\section{Laminar-flow recession of silica in steam: limits and scaling}

Steam removes silica through
\begin{equation}
\mathrm{SiO_2(s)+2H_2O(g)\rightleftharpoons Si(OH)_4(g)},\qquad
p_{\rm eq}=K\,\frac{(x_wP)^2}{p^\circ},
\end{equation}
where $x_w$ is the steam mole fraction, $P$ the total pressure and $p^\circ$ the standard pressure. A thermal SiO$_2$ film on a wafer is modelled as a flat plate of length $L$ parallel to a laminar stream of speed $v$. The gas is ideal and isothermal, with constant kinematic viscosity $\nu$ and diffusivity $D$ along the plate. The incoming stream carries no Si(OH)$_4$, and the product is dilute, so its flux changes neither the flow nor the steam pressure at the wall. The rate $r$ counts removal at the gas surface; oxide growth at the buried silicon interface is excluded.

\subsection{Dimensional analysis and the transport law}

Let $\bar h$ be the mean flux divided by the wall concentration. The five quantities $\bar h,L,v,\nu,D$ contain two dimensions, length and time, hence three groups:
\begin{equation}
\frac{\bar hL}{D}=\mathrm{Sh}(\mathrm{Re},\mathrm{Sc}),\qquad
\mathrm{Re}=\frac{vL}{\nu},\qquad \mathrm{Sc}=\frac{\nu}{D}.
\end{equation}
For $\mathrm{Re}\gg1$ the boundary-layer equations apply. With $\eta=y\sqrt{v/(\nu x)}$, the Blasius function $f$ and the scaled concentration $\theta$ obey
\begin{equation}
f'''+\tfrac12ff''=0,\qquad \theta''+\tfrac12\mathrm{Sc}\,f\theta'=0,
\end{equation}
with $f(0)=f'(0)=0$, $f'(\infty)=1$, $\theta(0)=1$ and $\theta(\infty)=0$. Integrating twice gives
\begin{equation}
G\equiv-\theta'(0)=\left[\int_0^\infty\exp\left(-\frac{\mathrm{Sc}}2\int_0^\eta f\,d\eta'\right)d\eta\right]^{-1}.
\end{equation}
The local coefficient is $h(x)=DG\sqrt{v/(\nu x)}$. Its average over $0<x<L$ gives $\mathrm{Sh}=2G\,\mathrm{Re}^{1/2}$.

At $\mathrm{Sc}=1$, $\theta'$ is proportional to $f''$, so $G=a\equiv f''(0)$. The Blasius solution gives $C\equiv2a=$ 0.664. Adopting $2G=C\,\mathrm{Sc}^{1/3}$, which matches $G$ at $\mathrm{Sc}=1$, and a wall at equilibrium yields
\begin{equation}
r_0=C\,\mathrm{Re}^{1/2}\mathrm{Sc}^{1/3}\frac{V_mD\,p_{\rm eq}}{LRT},
\end{equation}
where $V_m$ is the molar volume of the oxide. At fixed temperature and composition, take $\nu\propto P^{-1}$ and $D\propto P^{-1}$. Then Sc is constant, $p_{\rm eq}\propto P^2$, and
\begin{equation}
r_0\propto v^{1/2}L^{-1/2}P^{3/2}.
\end{equation}

\subsection{Small and large Schmidt number}

For large Sc the integral for $G$ is controlled by small $\eta$, where $f=a\eta^2/2-a^2\eta^5/240+\cdots$. Expanding the exponential about its cubic term gives
\begin{equation}
2G=A\,\mathrm{Sc}^{1/3}\left[1-\frac1{45\,\mathrm{Sc}}+O(\mathrm{Sc}^{-2})\right],\qquad
A=\frac{2(a/12)^{1/3}}{\Gamma(4/3)},
\end{equation}
with $A=$ 0.677. For small Sc the integral is controlled by $\eta\sim\mathrm{Sc}^{-1/2}$, where $f\simeq\eta-\delta$ and $\delta$ is the displacement constant. It equals $\sqrt{\pi/\mathrm{Sc}}+\delta$ to this order, so
\begin{equation}
2G=2\sqrt{\frac{\mathrm{Sc}}{\pi}}\left[1-\delta\sqrt{\frac{\mathrm{Sc}}{\pi}}+O(\mathrm{Sc})\right].
\end{equation}
The leading terms meet at $\mathrm{Sc}_c=(A\sqrt\pi/2)^6=$ 0.0468.

\subsection{Transport control and surface control}

Let the surface release Si(OH)$_4$ at the net rate $k(c_{\rm eq}-c_w)$, with $c_{\rm eq}=p_{\rm eq}/(RT)$, wall concentration $c_w$ and $k$ independent of $P$. The model keeps $h(x)=\tfrac12\bar h\sqrt{L/x}$ when $c_w$ varies along the plate. Equating release to transport gives the local flux $c_{\rm eq}hk/(h+k)$. With $B=\bar h/k$, its average gives
\begin{equation}
r=r_0\Phi(B),\qquad \Phi=1-\frac B2\ln\left(1+\frac2B\right).
\end{equation}
The two limits are
\begin{align}
B\ll1:&\quad r=r_0\left[1-\frac B2\ln\frac2B+O(B^2)\right],\\
B\gg1:&\quad r=V_mkc_{\rm eq}\left[1-\frac4{3B}+O(B^{-2})\right].
\end{align}
The leading rates meet at $B=1$, where $\Phi=1-\tfrac12\ln3$. Because $B\propto(v/PL)^{1/2}$, changing one variable at a time places the crossovers at
\begin{equation}
v_c=\frac v{B^2},\qquad P_c=PB^2,\qquad L_c=LB^2.
\end{equation}
Low speed, high pressure and a long plate favour transport control. The opposite limits favour surface control, provided $\mathrm{Re}\gg1$. Since $B=C\,\mathrm{Sc}^{-2/3}(v/k)\mathrm{Re}^{-1/2}$, surface control within the boundary-layer regime requires $1\ll\mathrm{Re}\ll(C\,\mathrm{Sc}^{-2/3}v/k)^2$.

The plot below shows the rate in units of $V_mkc_{\rm eq}$ against $B$, together with the leading rates of the two limits; in these units the curve contains no further parameter. The full rate stays below both limits and passes smoothly from one to the other. At $B=1$, where the limits meet, it is only 0.451 of their common value.

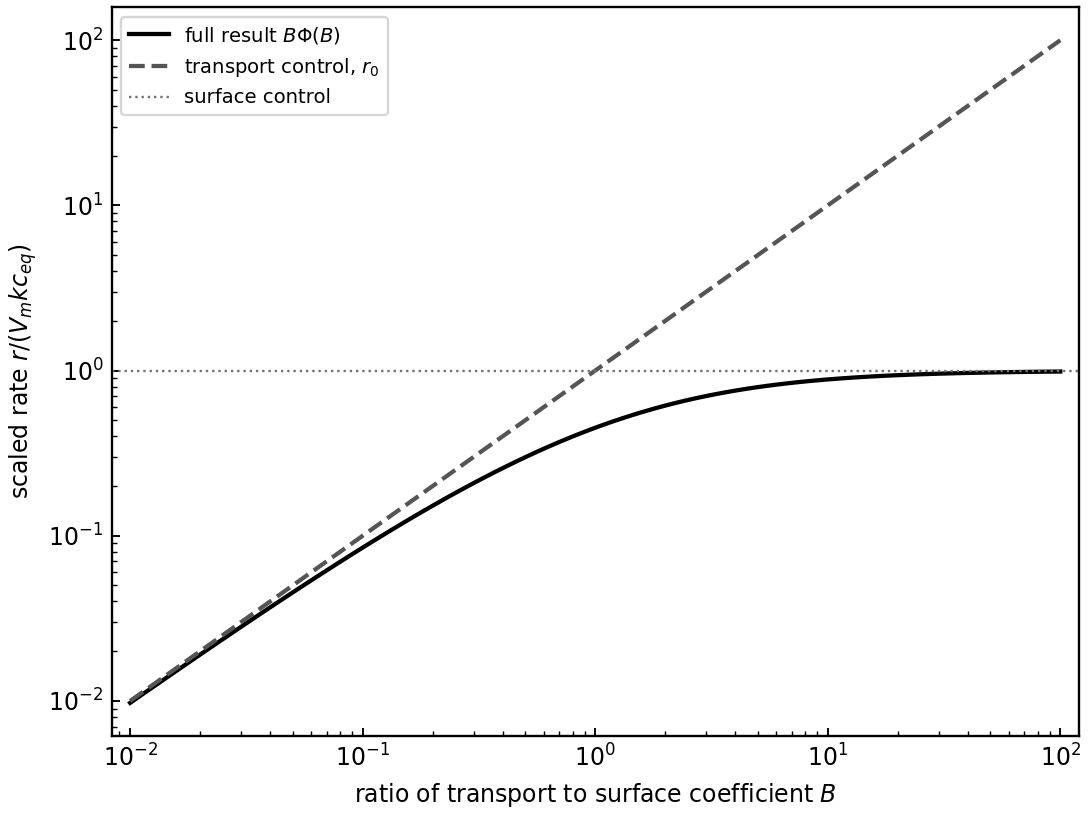

The local exponents are
\begin{equation}
m_v=\frac{\partial\ln r}{\partial\ln v}
=\frac{1-B\ln(1+2/B)+B/(B+2)}{2\Phi},\qquad
m_P=\frac{\partial\ln r}{\partial\ln P}=2-m_v.
\end{equation}
Thus $(m_v,m_P)$ passes from $(1/2,3/2)$ under transport control to $(0,2)$ under surface control. At fixed $\nu$, $D$ and $k$, $r\propto x_w^2$ in both regimes.

\subsection{Numbers for a model wafer}

Take $T=$ 1273 K, $P=$ 10⁵ Pa, $p^\circ=$ 10⁵ Pa, $x_w=$ 0.9, $v=$ 1 m/s and $L=$ 0.2 m. The assumed parameters are $\nu=$ 2.5 × 10⁻⁴ m$^2$/s, $D=$ 1.5 × 10⁻⁴ m$^2$/s, $K=$ 10⁻⁶, $V_m=$ 27 cm$^3$/mol and $k=$ 0.1 m/s.

These give $\mathrm{Re}=$ 800, $\mathrm{Sc}=$ 1.67 and $p_{\rm eq}=$ 0.0810 Pa. At this Sc the two-term large-Sc expansion gives $2G/\mathrm{Sc}^{1/3}=$ 0.668, compared with the adopted $C=$ 0.664.

The transport law gives $r_0=$ 0.00345 nm/s, or 12.4 nm in 3600 s. With $B=$ 0.167 and $\Phi=$ 0.786, surface resistance lowers the loss to 9.76 nm in the same time. The exponents are $m_v=$ 0.413 and $m_P=$ 1.59.

The crossovers lie at $v_c=$ 35.9 m/s, $P_c=$ 2790 Pa and $L_c=$ 0.00558 m. The Reynolds number is 2.87 × 10⁴ at $v_c$ and 22.3 at either $P_c$ or $L_c$. These rates and crossovers belong to the model with the stated parameters.